# Soft-phonon coupling under a metal gate: the perfect-metal assumption

## Where the assumption enters

A semiconductor of relative permittivity $\epsilon_s$ fills $z<0$, an oxide $0<z<t$, and the gate $z>t$. Fields are electrostatic, channel carriers do not screen, and the oxide has one undamped polar mode:

$$\epsilon(\omega)=\epsilon_\infty+\frac{(\epsilon_0-\epsilon_\infty)\,\omega_{TO}^2}{\omega_{TO}^2-\omega^2},$$

with static value $\epsilon_0>\epsilon_\infty$. A sheet charge $\sigma$ of wavevector $q$ at $z=0$ produces there the potential $\phi=\sigma G/(\epsilon_{\rm vac}q)$. Each pole of $G$ is a mode, whose weight $B_j$ is its coupling bracket:

$$G(\omega)=G(\infty)-\sum_j\frac{B_j\,\omega_j^2}{\omega_j^2-\omega^2}.$$

Hence $\sum_jB_j=G(\infty)-G(0)$. By the fluctuation–dissipation theorem, a mode's zero-point mean-square potential at the channel is $\hbar\omega_jB_j/(2\epsilon_{\rm vac}qA)$ for area $A$.

The perfect metal enters as the boundary condition $\phi(t)=0$. Then $\phi\propto\sinh q(t-z)$ in the oxide and $e^{qz}$ in the semiconductor, and Gauss's law gives $1/G=\epsilon_s+\epsilon\coth qt$. The mode is the zero of this expression. With $T=\tanh qt$,

$$\omega_q^2=\omega_{TO}^2\frac{\epsilon_0+\epsilon_sT}{\epsilon_\infty+\epsilon_sT},\qquad B=\frac{T}{\epsilon_\infty+\epsilon_sT}-\frac{T}{\epsilon_0+\epsilon_sT}.$$

For $qt\ll\min(1,\epsilon_\infty/\epsilon_s)$, $B\to qt\,(1/\epsilon_\infty-1/\epsilon_0)$ and $\omega_q\to\omega_{LO}=\omega_{TO}\sqrt{\epsilon_0/\epsilon_\infty}$.

## Letting the field enter the metal

Give the gate static Thomas–Fermi screening with length $\lambda$ and unit background permittivity. Its potential decays as $e^{-\kappa(z-t)}$, where $\kappa^2=q^2+\lambda^{-2}$. Continuity of potential and displacement replaces $\phi(t)=0$ by $\epsilon\,\partial_z\phi=-\kappa\phi$ on the oxide side. With $\delta=q/\kappa<q\lambda$, the oxide potential becomes $\phi\propto\sinh q(t-z)+\delta\epsilon\cosh q(t-z)$, and

$$G=\frac{T+\delta\epsilon}{\delta T\epsilon^2+(1+\delta\epsilon_s)\epsilon+\epsilon_sT}.$$

For $\delta(\epsilon_s+\epsilon_0)\ll1$, its values at $\epsilon=\epsilon_0$ and $\epsilon_\infty$ follow from

$$G\approx\frac{T}{\epsilon+\epsilon_sT}+\delta\,\frac{(1-T^2)\,\epsilon^2}{(\epsilon+\epsilon_sT)^2}.$$

The unexpanded denominator has two roots. The new one, $\epsilon\approx-1/(\delta T)$, is a mode near $\omega_{TO}$ whose residue gives the second-order bracket $\delta^2T(1-T^2)(\epsilon_0-\epsilon_\infty)$. The first-order change of $G(\infty)-G(0)$ therefore belongs to the original mode:

$$\boxed{\frac{\Delta B}{B}=-\delta\,\epsilon_s(1-T^2)\left[\frac{\epsilon_\infty}{\epsilon_\infty+\epsilon_sT}+\frac{\epsilon_0}{\epsilon_0+\epsilon_sT}\right]}$$

That mode's root moves to $\epsilon\approx-\epsilon_sT[1-\delta\epsilon_s(1-T^2)]$, so

$$\frac{\Delta\omega}{\omega_q}=\tfrac12\,\delta\,\epsilon_s^2(1-T^2)\,B.$$

Finite screening lowers the bracket and raises the frequency. As $q\to0$, $\Delta B/B\to-2\epsilon_sq\lambda$ and both relative shifts vanish, so the ideal limits survive.

## Size for a thick oxide

A model stack stands in for 20 nm of HfO₂ under Al, with assumed parameters $\epsilon_0$ = 20, $\epsilon_\infty$ = 4, $\epsilon_s$ = 12 and $\lambda$ = 0.05 nm. The results are the model's. $B_{\rm free}$ denotes the bracket of a semi-infinite oxide ($T=1$), and "unexpanded" uses the original mode's residue in the full $G$.

| $qt$ | $B/B_{\rm free}$ | $\Delta B/B$, first order (%) | $\Delta B/B$, unexpanded (%) | $\Delta\omega/\omega_q$, first order (%) |
|---|---|---|---|---|
| 0.1 | 0.4633 | −0.509 | −0.507 | 0.0258 |
| 1 | 1.0185 | −1.25 | −1.28 | 0.241 |
| 3 | 1.0006 | −0.0779 | −0.0949 | 0.0167 |

Compared with a semi-infinite oxide, the film under an ideal gate has a smaller bracket in the first row and a nearly equal one in the others. There the ratio slightly exceeds one, because $B$ peaks at $T=\sqrt{\epsilon_0\epsilon_\infty}/\epsilon_s$ = 0.745. The two $\Delta B/B$ columns separate in the last row, where $\delta(\epsilon_s+\epsilon_0)$ reaches 0.24.

Both fractions in the boxed result lie below one, and $qt\,(1-T^2)$ peaks at 0.448. The first-order correction $|\Delta B/B|$ thus stays below 0.895 $\epsilon_s\lambda/t$ at every wavevector, which is 2.7% for this stack.

Finite screening matters most where $qt$ is a little below one, and both the drop in the bracket and the smaller rise in frequency fade toward long and short wavelengths. The curves show these relative shifts against $qt$ for $t$ = 20 nm, $\lambda$ = 0.05 nm, $\epsilon_0$ = 20, $\epsilon_\infty$ = 4 and $\epsilon_s$ = 12. The first-order $\Delta B/B$ closely follows the unexpanded result through the dip, and both stay well within the bound of 2.7% in magnitude.

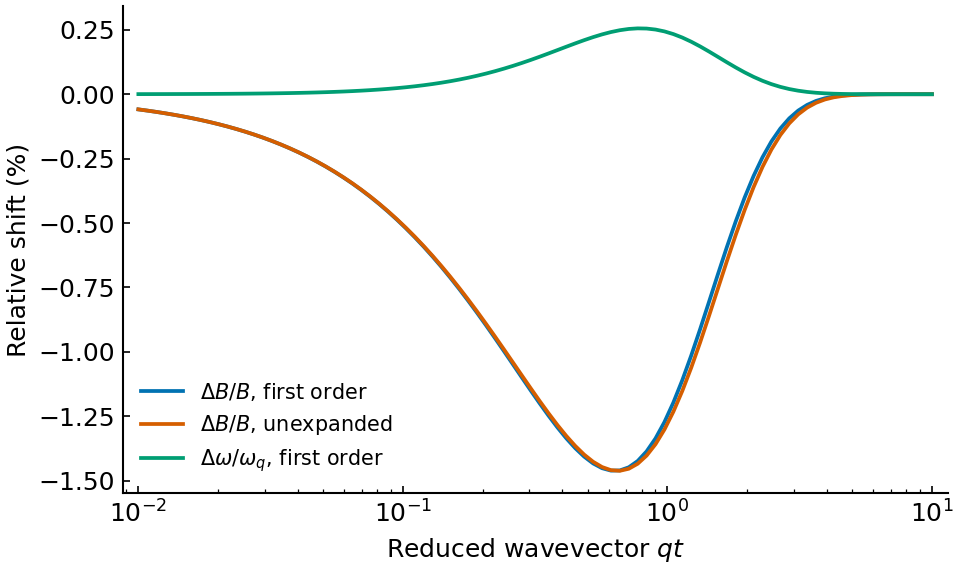

